**The result.** A resist film of fixed thickness $d$ does not bleach, and its useful absorption coefficient $\alpha$ can be varied. The energy density absorbed at its bottom,

$$u(\alpha)=\alpha E\,e^{-\alpha d},$$

is greatest at $\alpha d=1$. The decadic absorbance is then $1/\ln 10$ = 0.434 and the transmittance is $1/e$ = 0.368. The comments below supply the steps between these statements. The numerical case is a model KrF chemically amplified resist, 400 nm thick.

**On "$E$".** $E$ is the fluence, in energy per area, that has entered the film just below its top surface. Light reflected at the top is already subtracted. $E$ is held fixed while $\alpha$ varies. The light crosses the film once, at normal incidence, and none returns from the substrate.

**On "$\alpha$".** The coefficient is Napierian: the transmittance is $T=e^{-\alpha d}$. The decadic absorbance is $A=\log_{10}(1/T)=\alpha d/\ln 10$. "Useful" marks absorption whose energy counts towards making acid. Both derivations take all absorption to be useful; a later comment adds a background.

## First derivation: energy balance and a derivative

**On "absorbed energy density".** Let $\Phi(z)$ be the fluence that passes depth $z$, with $\Phi(0)=E$. A layer from $z$ to $z+\mathrm dz$ keeps the difference between what enters and what leaves, so the energy absorbed per volume is $-\mathrm d\Phi/\mathrm dz$. Linear absorption sets this equal to $\alpha\Phi$:

$$-\frac{\mathrm d\Phi}{\mathrm dz}=\alpha\Phi\quad\Rightarrow\quad \Phi(z)=E\,e^{-\alpha z}.$$

The density at depth $z$ is therefore $\alpha E e^{-\alpha z}$, and $z=d$ gives $u(\alpha)$. The prefactor $\alpha$ turns the fluence that arrives into energy that is kept.

**On "non-bleaching".** The balance holds first for the irradiance at each instant. Since $\alpha$ does not change during exposure, the factor $e^{-\alpha z}$ comes out of the time integral, and the same law holds for the fluence.

**On "is greatest".** The product rule gives

$$\frac{\mathrm du}{\mathrm d\alpha}=E e^{-\alpha d}-\alpha d\,E e^{-\alpha d}=E\,(1-\alpha d)\,e^{-\alpha d}.$$

The exponential is positive, so the sign is that of $1-\alpha d$. Thus $u$ rises for $\alpha d<1$ and falls for $\alpha d>1$. This sign change proves a single global maximum over all $\alpha\ge 0$; a negative second derivative at the stationary point would prove a local one. The maximum is

$$u_{\max}=\frac{E}{e\,d}.$$

**On the balance behind the optimum.** Dividing by $u$ gives $\mathrm du/u=\mathrm d\alpha/\alpha-d\,\mathrm d\alpha$. The first term is the relative gain in capture at the bottom, and the second is the relative loss of light on the way down. They cancel at $\alpha=1/d$.

## Second derivation: a stack of layers and an inequality of means

**On replacing the film by a stack.** Cut the film into $N\ge 2$ equal layers of thickness $d/N$. Each absorbs the same fraction $a$ of the light that enters it, with $0<a<1$. The bottom layer receives $E(1-a)^{N-1}$ and keeps the fraction $a$ of it. Its mean absorbed energy density is

$$u_N=\frac{E}{d}\,N a(1-a)^{N-1}.$$

**On finding the best $a$ without a derivative.** Take the $N$ positive numbers

$$(N-1)a,\ \underbrace{1-a,\ \dots,\ 1-a}_{N-1}.$$

Their sum is $(N-1)a+(N-1)(1-a)=N-1$, whatever the value of $a$. Their geometric mean cannot exceed their arithmetic mean, so

$$(N-1)\,a(1-a)^{N-1}\le\left(\frac{N-1}{N}\right)^{N}.$$

Equality holds exactly when all the numbers are equal, $(N-1)a=1-a$, which means $a=1/N$. Multiplication by $N/(N-1)$ gives

$$N a(1-a)^{N-1}\le\left(1-\frac1N\right)^{N-1}.$$

The best stack has layers that each absorb the fraction $1/N$ of the light reaching them.

**On returning to the continuous film.** A homogeneous film with $x=\alpha d$ is the limit of stacks whose layers absorb $a=x/N$, with $N>x$. For each such $N$ the inequality reads

$$x\left(1-\frac xN\right)^{N-1}\le\left(1-\frac1N\right)^{N-1}.$$

As $N\to\infty$, $(1-x/N)^{N-1}\to e^{-x}$. Hence

$$x e^{-x}\le e^{-1}\quad\text{for every }x>0,$$

and $x=1$ attains the bound. Multiplication by $E/d$ gives $u\le E/(e\,d)$, attained at $\alpha d=1$.

**On uniqueness, which the limit does not carry over.** A strict inequality can become an equality in a limit, so a second maximiser must be excluded separately. Write $f(x)=xe^{-x}$ and suppose $f(x_0)=1/e$ for some $x_0\ne 1$. With $m=(1+x_0)/2$,

$$f(m)^2=m^2e^{-(1+x_0)}>x_0\,e^{-(1+x_0)}=f(1)f(x_0)=e^{-2},$$

because $m^2-x_0=(1-x_0)^2/4>0$. Then $f(m)>1/e$, which contradicts the bound. The maximiser is unique.

## What each route assumes

**Shared premises.** The film is homogeneous, $d$ is fixed, the light makes a single pass at normal incidence, $E$ does not depend on $\alpha$, and absorption is linear and unchanged by exposure.

**The first route** treats the fluence as a differentiable function of depth and $u$ as a differentiable function of $\alpha$. It obtains the exponential by solving a differential equation and the maximum from the sign of a derivative.

**The second route** needs equal layers that each take a fixed fraction of the incoming light, the inequality of arithmetic and geometric means, and the limit $(1-x/N)^N\to e^{-x}$. It uses no derivative. Its result for finite $N$ stands before any limit is taken.

## Comments on using the result

**On the 400 nm film.** The optimum coefficient is $1/d$ = 25000 cm⁻¹. For an assumed entering fluence of 200 J/m², the greatest bottom density is 184 J/cm³. A film with an assumed coefficient of 5000 cm⁻¹ has $\alpha d$ = 0.200 and receives 81.9 J/cm³ at the bottom. Since $u$ is proportional to $E$, this weaker absorber needs 2.25 times the fluence to reach the optimum film's bottom density.

**On "absorbance".** Setting the decadic absorbance to 1 instead of $\alpha d$ makes $\alpha d=\ln 10$. The bottom density is then $e\ln 10/10$ = 0.626 of its maximum.

**On how sharp the maximum is.** Relative to the maximum, $u/u_{\max}=x e^{1-x}$. This ratio is at least 0.9 for $\alpha d$ between 0.608 and 1.53, or decadic absorbance between 0.264 and 0.665.

How much of the greatest bottom density remains when $\alpha d$ misses its optimum? The plot shows $u/u_{\max}$ against $\alpha d$ at fixed $d$ and $E$, with a horizontal line at 0.9. The curve is flat around $\alpha d=1$ and drops more steeply towards weak absorption than towards strong absorption, where a decadic absorbance of 1 already lies well below the line.

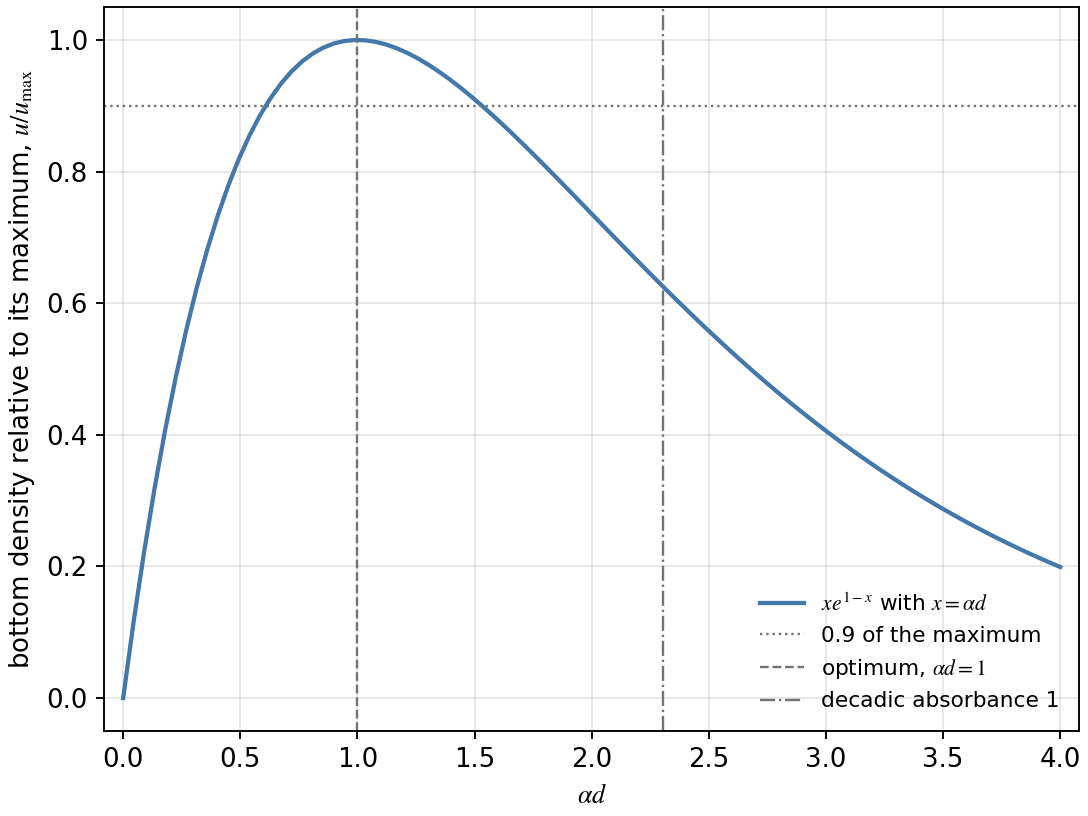

**On "fixed thickness".** If $\alpha$ is fixed and $d$ varies instead, $\partial u/\partial d=-\alpha^2Ee^{-\alpha d}<0$. The bottom density then falls with every increase in thickness, and $\alpha d=1$ is no optimum of that problem.

**On the top of the film.** At the optimum the density is $E/d$ at the top and $E/(e\,d)$ at the bottom. The condition maximises the bottom value; it leaves a top-to-bottom ratio of $e$.

**On "useful" when other absorption is present.** Let a fixed background coefficient $\beta$ remove light without making acid. The useful density at the bottom is

$$u=\alpha E\,e^{-(\alpha+\beta)d}=e^{-\beta d}\,\alpha E\,e^{-\alpha d}.$$

The factor $e^{-\beta d}$ does not contain $\alpha$, so the optimum stays at $\alpha d=1$ and the useful part of the absorbance stays at $1/\ln 10$. The transmittance of the whole film becomes $e^{-1-\beta d}$. With an assumed $\beta$ of 2000 cm⁻¹ it is 0.340 in the model film, so a measured transmittance of $1/e$ marks the optimum when $\beta=0$.

**On "bottom" as a layer of finite thickness.** For the energy absorbed in the lowest thickness $\delta$, the quantity to maximise is $E\,[e^{-\alpha(d-\delta)}-e^{-\alpha d}]$. Its derivative vanishes when $e^{\alpha\delta}=d/(d-\delta)$, so

$$\alpha d=-\frac d\delta\ln\left(1-\frac\delta d\right).$$

With $\delta=d/N$ this is the stack's condition $a=1/N$, since a layer then absorbs $a=1-e^{-\alpha\delta}$. For $\delta$ = 20 nm the optimum is $\alpha d$ = 1.026, and it tends to 1 as $\delta\to 0$.